Frequency response of dopant striations

Result to derive

A small growth-rate ripple v₁ on a mean rate v₀ leaves a dopant ripple in the crystal. I want its amplitude and phase for a stagnant melt film of fixed thickness d. With diffusivity D in the melt, interface partition coefficient k and effective partition coefficient k_eff, the limits will be:

low frequency: relative ripple = (1 − k_eff) v₁d/D, in phase with the growth rate;
high frequency: relative ripple = (1 − k) v₁/√(ωD), lagging the growth rate by 45°.

I derive the response at every frequency first and then take both limits from it.

1. Premises and conventions

The interface is planar and the problem is one-dimensional. I sit on the interface and measure z from it into the melt. The growth rate is

v(t) = v₀ + v₁ cos ωt, with 0 < v₁ < v₀ and ω > 0,

so the crystal never remelts. I further assume:

(a) Melt and crystal have equal density. In my frame the film then moves towards the interface at speed v(t), with no other flow inside it.
(b) At z = d the melt is held at a constant bulk concentration C_b.
(c) D, d and k are constants, with 0 < k < 1. The solid forms with C_s = k C(0,t), where C is the concentration in the melt.
(d) There is no diffusion in the solid, so the crystal keeps what it takes up.
(e) Start-up transients are over and the state is periodic. I keep terms of first order in v₁.

Oscillating quantities are real parts of a complex amplitude times e^{iωt}. The growth-rate amplitude v₁ is real and positive, so an amplitude |A|e^{−iφ} means |A| cos(ωt − φ), and a positive φ is a lag. Square roots have positive real part.

2. Transport equation and interface balance

The solute flux in the +z direction, seen from the interface, is

J = −D ∂C/∂z − vC.

The first term is diffusion and the second is the melt's motion towards the interface. Conservation, ∂C/∂t = −∂J/∂z, gives

∂C/∂t = D ∂²C/∂z² + v ∂C/∂z.   (1)

The crystal takes up solute at the rate vC_s = vkC(0,t) per unit area. This must equal the flux arriving from the melt, −J(0,t):

D ∂C/∂z + vC = vkC at z = 0,

or

D ∂C/∂z = −(1 − k)vC at z = 0.   (2)

The outer condition is C(d,t) = C_b.   (3)

3. Steady growth

With v = v₀ and no time dependence, (1) has the solutions constant and e^{−v₀z/D}. Let C₀ᵢ be the steady melt concentration at the interface. The combination that takes this value at z = 0 and obeys (2) is

C₀(z) = C₀ᵢ [k + (1 − k)e^{−v₀z/D}].   (4)

Its slope at z = 0 is −(v₀/D)(1 − k)C₀ᵢ, as (2) demands. I define

Δ = v₀d/D.

Condition (3) then gives C_b = C₀ᵢ[k + (1 − k)e^{−Δ}]. The effective partition coefficient is the solid concentration divided by the bulk melt concentration:

k_eff = kC₀ᵢ/C_b = k/[k + (1 − k)e^{−Δ}].   (5)

I shall need its complement:

1 − k_eff = (1 − k)e^{−Δ}/[k + (1 − k)e^{−Δ}] = (1 − k)/[1 + k(e^Δ − 1)].   (6)

4. Linearised problem

I write C = C₀(z) + Re[c(z)e^{iωt}] and insert it in (1) to (3). The product of v₁ and c is of second order and drops out. The first-order terms are

iωc = Dc″ + v₀c′ + v₁C₀′,   (7)
Dc′(0) = −(1 − k)[v₀c(0) + v₁C₀ᵢ],   (8)
c(d) = 0.   (9)

The ripple drives the solute in two places. In (8) it changes the rate at which the interface rejects solute. In (7) it shifts the existing solute profile relative to the interface.

I scale the problem with

ζ = z/d, u = c/C₀ᵢ, η = v₁d/D, Ω = ωd²/D.

From (4), C₀′ = −(v₀/D)(1 − k)C₀ᵢe^{−Δζ}. Multiplying (7) by d²/(DC₀ᵢ), and letting primes now mean d/dζ, I get

u″ + Δu′ − iΩu = ηΔ(1 − k)e^{−Δζ},   (10)
u′(0) + Δ(1 − k)u(0) = −η(1 − k),   (11)
u(1) = 0.   (12)

Because C_s = kC(0,t) with constant k, the relative ripple in the solid is

kc(0)/(kC₀ᵢ) = u(0).

So u(0) is the quantity I am after.

5. The solution is unique

Before solving, I check that no undriven oscillation can be added. Suppose the right-hand sides of (10) and (11) are zero, and put u = e^{−Δζ/2}w. Then

w″ = (Δ²/4 + iΩ)w, w(1) = 0, w′(0) = (k − ½)Δw(0).

I multiply the equation by the complex conjugate w* and integrate from 0 to 1. Integration by parts on the left gives

−(k − ½)Δ|w(0)|² − ∫|w′|²dζ = (Δ²/4 + iΩ)∫|w|²dζ.

The left side is real. The imaginary part on the right is Ω∫|w|²dζ, which must therefore vanish. Since Ω > 0, w = 0. The driven problem has at most one solution, and the construction below supplies it.

6. Full solution

A particular solution of (10) is Pe^{−Δζ}. The first two terms of (10) cancel for this function, which leaves −iΩP = ηΔ(1 − k), so

P = iηΔ(1 − k)/Ω.   (13)

For the homogeneous part I define

p = Δ/2, q = √(p² + iΩ).

The two exponents are −p ± q. I write the general solution as

u = Pe^{−Δζ} + e^{−pζ}[a sinh q(1 − ζ) + b cosh q(1 − ζ)].

Condition (12) gives Pe^{−2p} + e^{−p}b = 0, hence b = −Pe^{−p}.

To find a, I use the unknown X = u(0) − P = a sinh q + b cosh q. The slope at the interface is

u′(0) = −ΔP − pX − q(a cosh q + b sinh q).

Eliminating a from the last bracket,

a cosh q + b sinh q = X coth q − b(cosh²q − sinh²q)/sinh q = X coth q − b/sinh q.

Here sinh q ≠ 0, because q has a positive real part while the zeros of sinh lie on the imaginary axis. Condition (11) becomes

−ΔP − pX − qX coth q + qb/sinh q + Δ(1 − k)(P + X) + η(1 − k) = 0.

Collecting the terms in X, and using Δ − p = p,

X[q coth q − p + kΔ] = η(1 − k) − kΔP − Pe^{−p}q/sinh q.

The bracket on the left cannot vanish. If it did, w = sinh q(1 − ζ) would be a non-zero undriven solution, which section 5 excludes. I add P to X over the common denominator. The terms kΔP cancel, and with (13)

u(0) = η(1 − k) N/M,   (14)

N = 1 + (iΔ/Ω)G(q),
M = q coth q − p + kΔ,
G(q) = q coth q − p − e^{−p}q/sinh q.

This is the first-order response at any ω > 0 under the premises of section 1.

7. Low-frequency limit

As Ω → 0, q → p. The factor 1/Ω in N looks dangerous, so I evaluate G at q = p:

p coth p − p = 2p/(e^{2p} − 1) = Δ/(e^Δ − 1),
e^{−p}p/sinh p = 2p/(e^{2p} − 1) = Δ/(e^Δ − 1).

Thus G(p) = 0 and the limit is finite. From q² − p² = iΩ I have q − p = iΩ/(q + p), so

(iΔ/Ω)G(q) = −[Δ/(q + p)] · [G(q) − G(p)]/(q − p) → −G′(p),

because Δ/(2p) = 1. The derivative is

G′(q) = coth q − q/sinh²q − e^{−p}[1/sinh q − q cosh q/sinh²q].

At q = p I replace e^{−p} by cosh p − sinh p. This gives

G′(p) = coth p − p/sinh²p − (coth p − 1) + p coth²p − p coth p
= 1 + p − p coth p,

where I used coth²p − 1/sinh²p = 1. Therefore

N → p coth p − p = Δ/(e^Δ − 1),
M → Δ/(e^Δ − 1) + kΔ.

Their ratio is 1/[1 + k(e^Δ − 1)], and (6) turns (14) into

u(0) → (1 − k_eff)η = (1 − k_eff)v₁d/D.   (15)

The amplitude is real and positive, so the ripple is in phase with the growth rate.

A second route confirms this. In infinitely slow modulation the solid follows k_eff(Δ)C_b, and Δ changes by η. Differentiating (5),

d ln k_eff/dΔ = (1 − k)e^{−Δ}/[k + (1 − k)e^{−Δ}] = 1 − k_eff,

which is the same factor.

8. High-frequency limit

Now ω → ∞ with the other parameters fixed. I set

σ = √(iΩ) = √Ω e^{iπ/4}, so that i/Ω = −1/σ².

Then q = σ + O(1/σ). The real part of q grows without bound, so coth q → 1 and q/sinh q → 0, both with exponentially small errors. Hence

N = 1 − Δ/σ + O(1/σ²),
M = σ + (k − ½)Δ + O(1/σ).

Dividing,

u(0) = [η(1 − k)/σ] · [1 − (k + ½)Δ/σ + O(1/σ²)].   (16)

The leading term, in the original variables, is

u(0) → (1 − k)(v₁d/D)√(D/(ωd²)) e^{−iπ/4} = (1 − k)[v₁/√(ωD)]e^{−iπ/4}.   (17)

This is the stated amplitude, with a lag of 45°. The film thickness has cancelled.

The leading balance shows why. At high frequency (7) reduces to iωc = Dc″, whose solution decaying into the melt is c(0) exp[−√(iω/D) z]. The interface rejects an extra flux (1 − k)v₁C₀ᵢ in phase with the growth rate. Setting this flux equal to D√(iω/D)c(0) reproduces (17). The factor 1/√i is the 45° lag. The amplitude of the oscillation falls by a factor e over √(2D/ω), which shrinks below any fixed d as ω rises.

The next term in (16) tells me how the limit is approached. Since Δ/σ = v₀/√(iωD), I define r = v₀/√(ωD). To first order in r,

|u(0)| = (1 − k)[v₁/√(ωD)][1 − (k + ½)r/√2],
φ = π/4 − (k + ½)r/√2.   (18)

The amplitude therefore approaches its limit from below, and so does the lag.

9. Between the limits

The two limiting amplitudes are equal when (1 − k_eff)d/D = (1 − k)/√(ωD). With (6) this happens at

ω_c = (D/d²)[1 + k(e^Δ − 1)]².   (19)

For slow growth, Δ → 0, formula (14) becomes compact. Then N → 1 and M → σ coth σ, so

u(0)/η → (1 − k) tanh σ/σ.   (20)

Expanding for small Ω, tanh σ/σ = 1 − iΩ/3 + O(Ω²). The first lag is φ = Ω/3, which is a time delay d²/(3D). The solid follows slow changes after this diffusion delay, and at high frequency (20) passes into the 45° law.

10. From time to position in the crystal

The crystal grown up to time t has length

x = v₀t + (v₁/ω) sin ωt.

Hence t = x/v₀ + O(v₁). The dopant ripple is already of first order, so this correction changes it in second order. In the crystal the relative ripple is |u(0)| cos(ωx/v₀ − φ), with striation spacing

λ = 2πv₀/ω.

11. Illustration: boron striations in a model float-zone silicon crystal

I take a model melt with assumed k = 0.8 for boron, assumed D = 2 × 10⁻⁴ cm²/s and an assumed film thickness d = 0.2 mm. The growth conditions are v₀ = 0.05 mm/s and v₁ = 0.005 mm/s. The numbers below belong to this model.

The scaled quantities are

Δ = v₀d/D = 0.500,
η = v₁d/D = 0.0500,
k_eff = 0.868 from (5).

The low-frequency formula (15) gives a relative boron ripple of 0.658 %. The limiting amplitudes cross at a ripple period 2π/ω_c = 5.45 s.

I evaluate the full response (14) at three ripple periods.

Period 100 s: Ω = 0.126, spacing 5 mm.
Ripple 0.658 %, lag 1.86°.

Period 5 s: Ω = 2.51, spacing 0.250 mm.
Ripple 0.512 %, lag 28.4°.

Period 0.1 s: Ω = 126, spacing 0.00500 mm.
Ripple 0.0856 %, lag 42.6°.

For the longest period the ripple can be set against the low-frequency value of 0.658 %. For the shortest period the high-frequency formula (17) gives 0.0892 % and 45°. The corrected form (18) gives 0.0855 % and 42.7°.

At the middle period, formula (15) gives 0.658 % and formula (17) gives 0.631 %. Both exceed the full result of 0.512 %, so near the crossing I use (14) for this crystal.

The full ripple amplitude approaches the high-frequency law at short periods and levels off at the low-frequency value at long ones, and it runs below both limits around their crossing at 5.45 s. The curves show (14), (15) and (17) against the ripple period, with k = 0.8, D = 2 × 10⁻⁴ cm²/s, d = 0.2 mm, v₀ = 0.05 mm/s and v₁ = 0.005 mm/s held fixed.

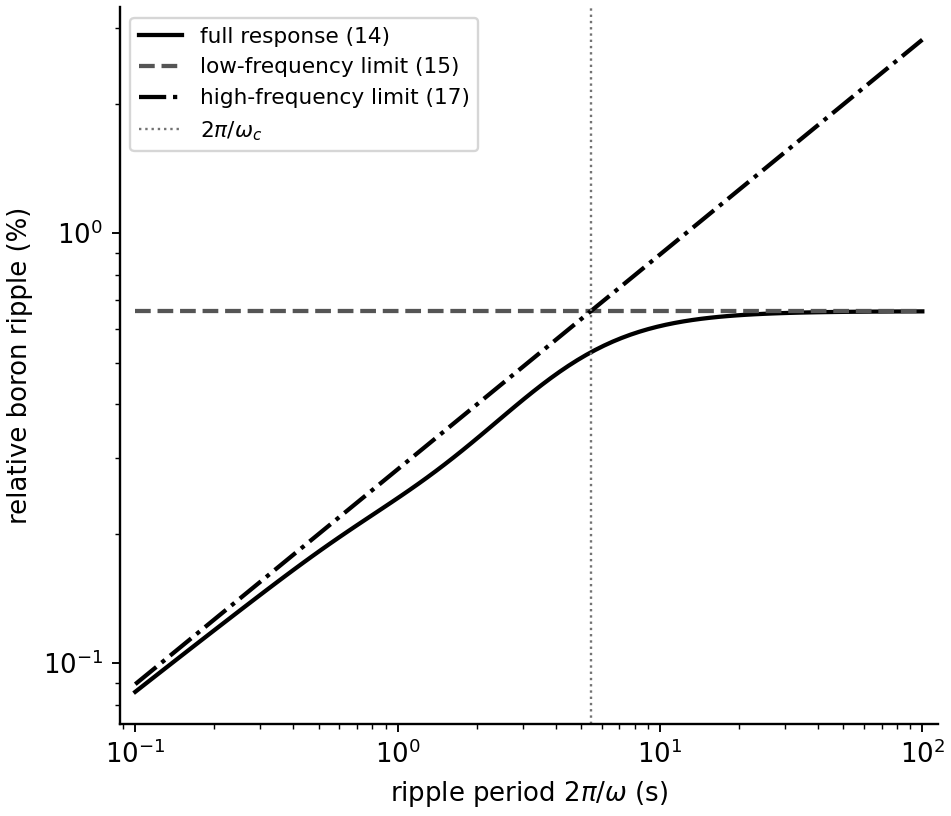

